# Inferring the capture radius and diffusivity of an acid from two bakes

## Problem

A model acetal resist film is exposed uniformly and baked at 90 °C. After each bake, the fraction $\varphi$ of acid-labile sites that are still protected is read. The values below were made for this exercise and rounded as data are.

| Bake | Time $t_i$ (s) | Acid density $n_i$ (nm⁻³) | Protected fraction $\varphi_i$ |
|---|---|---|---|
| 1 | 1 | 0.1 | 0.435 |
| 2 | 100 | 0.002 | 0.439 |
| 3 | 9 | 0.02 | 0.404 |

Each fraction has an independent standard error $\sigma_\varphi$ of 0.005. The three acid densities come from one calibration, so they share one relative error, with a standard deviation $\sigma_n$ of 3 percent.

**Task.** Find the capture radius $a$ and the acid diffusivity $D$ from bakes 1 and 2, with their standard errors. Then test the model on bake 3.

## Premises and conventions

- Each acid performs Brownian motion in an unbounded medium. The convention for $D$ is that the mean-square displacement in three dimensions is $6Dt$.
- The acid deprotects every site that comes within $a$ of its path, at once. This includes the sites within $a$ of its starting point.
- Sites are immobile points. Acids start as a Poisson distribution of uniform density $n$, move independently and are not lost.
- $D$ is the same throughout the bake and does not depend on how many sites have reacted. Heating and cooling take no time.

## Step 1: mean volume swept by one acid

Let $V(t)$ be the mean volume of the region within $a$ of the path. Overlapping parts of the path count once. A point belongs to this region if the acid has come within $a$ of it, so

$$V(t)=\int u(r,t)\,d^3r ,$$

where $u(r,t)$ is the probability that an acid starting at distance $r$ from the point has reached distance $a$ by time $t$.

For $r\le a$, $u=1$, which contributes $4\pi a^3/3$. For $r>a$, the hitting probability obeys the backward equation of Brownian motion, which for constant $D$ is the diffusion equation:

$$\frac{\partial u}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial u}{\partial r}\right),\qquad u(a,t)=1,\quad u(r,0)=0,\quad u(\infty,t)=0 .$$

The product $ru$ obeys the one-dimensional diffusion equation with the fixed value $a$ at $r=a$. Hence

$$u(r,t)=\frac{a}{r}\,\mathrm{erfc}\!\left(\frac{r-a}{2\sqrt{Dt}}\right).$$

With $s=r-a$, the outer region contributes

$$4\pi a\int_0^\infty (a+s)\,\mathrm{erfc}\!\left(\frac{s}{2\sqrt{Dt}}\right)ds
=4\pi a\left(2a\sqrt{\frac{Dt}{\pi}}+Dt\right).$$

Here $\int_0^\infty \mathrm{erfc}(s/\ell)\,ds=\ell/\sqrt\pi$ and $\int_0^\infty s\,\mathrm{erfc}(s/\ell)\,ds=\ell^2/4$ were used with $\ell=2\sqrt{Dt}$. Adding the inner sphere gives

$$\boxed{V(t)=\frac{4\pi a^3}{3}+8a^2\sqrt{\pi Dt}+4\pi aDt}$$

## Step 2: from the protected fraction to the volume

Take a large region of volume $\Omega$ around one site. The number $k$ of acids that start in it is Poisson distributed with mean $M=n\Omega$. Each acid reaches the site with probability $p=\Omega^{-1}\int_\Omega u\,d^3r$. The site survives if none of them does:

$$\sum_{k=0}^{\infty}e^{-M}\frac{M^k}{k!}(1-p)^k=e^{-Mp}=\exp\left(-n\int_\Omega u\,d^3r\right).$$

As $\Omega$ grows to fill space, the integral becomes $V(t)$. Therefore

$$\varphi=e^{-nV(t)},\qquad V=-\frac{\ln\varphi}{n}.$$

This relation includes the overlap between regions swept by different acids. The first two readings give

- $V_1$ = 8.32 nm³ after 1 s,
- $V_2$ = 412 nm³ after 100 s.

## Step 3: solve for the two parameters

Introduce the scaled diffusion length of bake 1 and the square root of the time ratio:

$$x=\frac{\sqrt{Dt_1}}{a},\qquad m=\sqrt{\frac{t_2}{t_1}} .$$

The volumes then share one dimensionless function:

$$V_1=a^3f(x),\quad V_2=a^3f(mx),\qquad f(x)=\frac{4\pi}{3}+8\sqrt\pi\,x+4\pi x^2 .$$

The ratio $q=V_2/V_1$ no longer contains the prefactor $a^3$. Setting $f(mx)=q f(x)$ and dividing by $4\pi$ gives a quadratic equation:

$$(m^2-q)x^2-\frac{2(q-m)}{\sqrt\pi}x-\frac{q-1}{3}=0 .$$

For $m>1$ and $x>0$, the terms of $f$ show that $1<q<m^2$. The product of the two roots is then negative, so one root is positive:

$$x=\frac{\dfrac{q-m}{\sqrt\pi}+\sqrt{\dfrac{(q-m)^2}{\pi}+\dfrac{(m^2-q)(q-1)}{3}}}{m^2-q}.$$

The parameters follow as

$$a=\left(\frac{V_1}{f(x)}\right)^{1/3},\qquad D=\frac{x^2a^2}{t_1}.$$

For the data, $m$ = 10, $q$ = 49.5 and $x$ = 1.16. This gives

- $a$ = 0.606 nm,
- $D$ = 0.491 nm²/s.

The three terms of the volume show how the two bakes separate the parameters:

| Bake | $4\pi a^3/3$ (nm³) | $8a^2\sqrt{\pi Dt}$ (nm³) | $4\pi aDt$ (nm³) |
|---|---|---|---|
| 1 | 0.932 | 3.65 | 3.74 |
| 2 | 0.932 | 36.5 | 374 |

In bake 2 the linear term is the largest, and it fixes the product $aD$. In bake 1 the square-root term has a larger share of the volume than in bake 2. It depends on $a^2\sqrt D$, a different combination, and this separates $a$ from $D$.

## Step 4: carry the errors through

### From readings to volumes

Let $\varepsilon_i=\delta V_i/V_i$ be a small relative change of volume $i$. At fixed acid density, differentiating $V=-\ln\varphi/n$ gives

$$\varepsilon_i=\frac{\delta\varphi_i}{\varphi_i\ln\varphi_i},\qquad
\sigma_i=\frac{\sigma_\varphi}{\varphi_i|\ln\varphi_i|}.$$

A reading that is too high gives a volume that is too small, because $\ln\varphi<0$. The denominator $-\varphi\ln\varphi$ has derivative $-\ln\varphi-1$ and is largest at $\varphi=1/e$. For a fixed $\sigma_\varphi$, the relative error of the volume is therefore smallest at $nV=1$. This is why the exercise lowers the acid density as the bake gets longer. Here $\sigma_1$ = 1.38 percent and $\sigma_2$ = 1.38 percent.

### From volumes to parameters

Define the local exponent

$$L(x)=\frac{d\ln f}{d\ln x}=\frac{2x/\sqrt\pi+2x^2}{1/3+2x/\sqrt\pi+x^2},$$

and write $L_1=L(x)$, $L_2=L(mx)$. Taking logarithms of the two volume equations and differentiating gives

$$\varepsilon_1=3\,\delta\ln a+L_1\,\delta\ln x,\qquad
\varepsilon_2=3\,\delta\ln a+L_2\,\delta\ln x .$$

Subtraction gives $\delta\ln x=(\varepsilon_2-\varepsilon_1)/(L_2-L_1)$. Inserting this into the first equation, and using $\delta\ln D=2\,\delta\ln x+2\,\delta\ln a$, yields

$$\boxed{\delta\ln a=\frac{L_2\varepsilon_1-L_1\varepsilon_2}{3(L_2-L_1)},\qquad
\delta\ln D=\frac{2\left[(3-L_1)\varepsilon_2-(3-L_2)\varepsilon_1\right]}{3(L_2-L_1)}}$$

The denominator does not vanish, since

$$\frac{dL}{dx}=\frac{\dfrac{2}{3\sqrt\pi}+\dfrac{4x}{3}+\dfrac{2x^2}{\sqrt\pi}}{\left(\dfrac13+\dfrac{2x}{\sqrt\pi}+x^2\right)^2}>0 .$$

Thus $L$ rises steadily from 0 at $x=0$ towards 2 at large $x$, and $L_2>L_1$.

For this pair of bakes, $L_1$ = 1.34 and $L_2$ = 1.91. The coefficients are:

| Relative change of | per $\varepsilon_1$ | per $\varepsilon_2$ |
|---|---|---|
| $a$ | 1.12 | −0.783 |
| $D$ | −1.28 | 1.95 |

### The shared density error

If the true densities are larger than the stated ones by a small relative amount $\eta$, both true volumes are smaller by $\eta$. Setting $\varepsilon_1=\varepsilon_2=-\eta$ gives

$$\delta\ln a=-\frac{\eta}{3},\qquad \delta\ln D=-\frac{2\eta}{3}.$$

The exponents $L_1$ and $L_2$ cancel, because a common factor in the volumes leaves $q$, and hence $x$, unchanged.

### Combined result

Write $A_i$ and $B_i$ for the coefficients of $\varepsilon_i$ in $\delta\ln a$ and $\delta\ln D$. The reading errors and the calibration error are independent, so their variances add:

$$\sigma_{\ln a}^2=A_1^2\sigma_1^2+A_2^2\sigma_2^2+\frac{\sigma_n^2}{9},\qquad
\sigma_{\ln D}^2=B_1^2\sigma_1^2+B_2^2\sigma_2^2+\frac{4\sigma_n^2}{9}.$$

The final values for the model film are

- **$a$ = 0.606 nm, standard error 0.013 nm** (2.1 percent),
- **$D$ = 0.491 nm²/s, standard error 0.019 nm²/s** (3.8 percent).

The two errors are correlated. Their covariance in the logarithms is

$$A_1B_1\sigma_1^2+A_2B_2\sigma_2^2+\frac{2\sigma_n^2}{9}.$$

The first two terms are negative, since $A_1>0>B_1$ and $A_2<0<B_2$. The calibration term is positive. The resulting correlation coefficient is −0.45. 

### Check of the linear formulas

Raise one reading by its standard error, repeat the whole inversion of Step 3, and compare with the linear formulas:

| Raised reading | $a$, full (nm) | $a$, linear (nm) | $D$, full (nm²/s) | $D$, linear (nm²/s) |
|---|---|---|---|---|
| $\varphi_1$ | 0.5966 | 0.5966 | 0.5002 | 0.5001 |
| $\varphi_2$ | 0.6125 | 0.6125 | 0.4784 | 0.4782 |

In all four comparisons the full and linear values differ by less than 1 percent.

## Step 5: test the model on bake 3

Bake 3 was not used in the inversion. The inferred parameters give $V(t_3)$ = 45.6 nm³, so the predicted protected fraction is 0.402.

To find the error of this prediction, set $L_3=L\!\left(x\sqrt{t_3/t_1}\right)$. The predicted volume changes by

$$\frac{\delta V(t_3)}{V(t_3)}=3\,\delta\ln a+L_3\,\delta\ln x
=\frac{(L_2-L_3)\varepsilon_1+(L_3-L_1)\varepsilon_2}{L_2-L_1}.$$

The two weights are positive for $t_1<t_3<t_2$, and they add to 1. A shared density error therefore changes $V(t_3)$ by $-\eta$ and $n_3$ by $+\eta$. To first order the product $n_3V(t_3)$ stays the same, and the calibration error drops out of the predicted fraction.

With $g_1$ and $g_2$ for the two weights, the standard error of the prediction is

$$\sigma_{\mathrm{pred}}=\varphi\,n_3V(t_3)\sqrt{g_1^2\sigma_1^2+g_2^2\sigma_2^2},$$

which is 0.0038. The reading minus the prediction is 0.0020. The standard error of this difference, $\sqrt{\sigma_\varphi^2+\sigma_{\mathrm{pred}}^2}$, is 0.0063. The difference is smaller than its standard error, so bake 3 is consistent with the model.

## Why one bake has to be short

At large $x$, the local exponent approaches its limit as $L\simeq 2-2/(\sqrt\pi\,x)$. Hence

$$L_2-L_1\simeq\frac{2}{\sqrt\pi\,x}\left(1-\frac1m\right).$$

At a fixed time ratio, the coefficients for $a$ and $D$ grow in proportion to $x$. The product $aD$ behaves differently. Adding the two boxed error formulas gives

$$\delta\ln(aD)=\frac{(2-L_1)\varepsilon_2-(2-L_2)\varepsilon_1}{L_2-L_1}
\;\longrightarrow\;\frac{m\,\varepsilon_2-\varepsilon_1}{m-1}\qquad(x\to\infty).$$

Two long bakes thus still determine $aD$, while the separate values of $a$ and $D$ become uncertain.

As an example, replace bake 1 by a bake of 25 s with the same relative volume error $\sigma_1$, and keep bake 2. For the inferred parameters, the reading errors alone would then give $a$ a relative standard error of 14 percent. With the original pair, their contribution is 1.9 percent.

The duration of the shorter bake is varied in the plot, which shows the relative standard errors of $a$, $D$ and $aD$ from the reading errors alone. The longer bake stays at 100 s, $a$ and $D$ keep their inferred values, and the relative volume errors are held at $\sigma_1$ = 1.38 percent and $\sigma_2$ = 1.38 percent. As the shorter bake is lengthened, the errors of $a$ and $D$ rise steeply, while that of $aD$ grows much less.

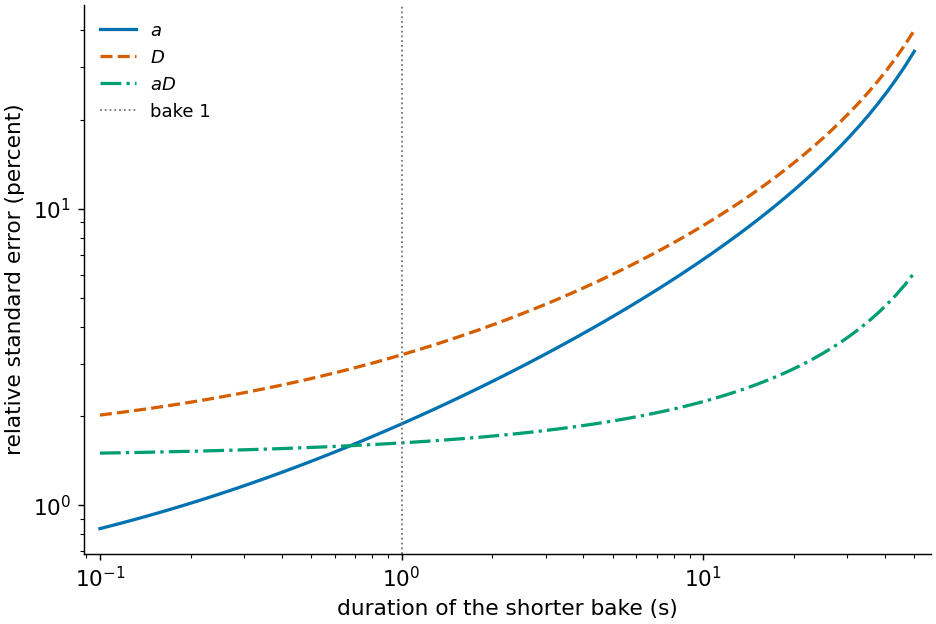

## Upper limit to the catalytic yield

Let the sites have mean density $\rho$ and positions independent of the acid path. One isolated acid then deprotects on average

$$Y(t)=\rho V(t)$$

sites. If deprotection within $a$ takes a finite time instead, the deprotected sites are a subset of those within $a$ of the path. For the same $a$ and $D$, the mean yield therefore cannot exceed $\rho V(t)$.

For an assumed site density of 1.5 nm⁻³, this limit is 617 sites per acid after 100 s. In the film of bake 2, the regions swept by different acids overlap, and the number of deprotected sites per acid is

$$\frac{\rho(1-\varphi_2)}{n_2}=\frac{\rho\left(1-e^{-n_2V_2}\right)}{n_2}<\rho V_2 ,$$

because $1-e^{-z}<z$ for $z>0$. Its value is 421. Dividing the deprotected site density by the acid density thus underestimates the yield of an isolated acid, while $-\rho\ln\varphi/n$ corrects for the overlap.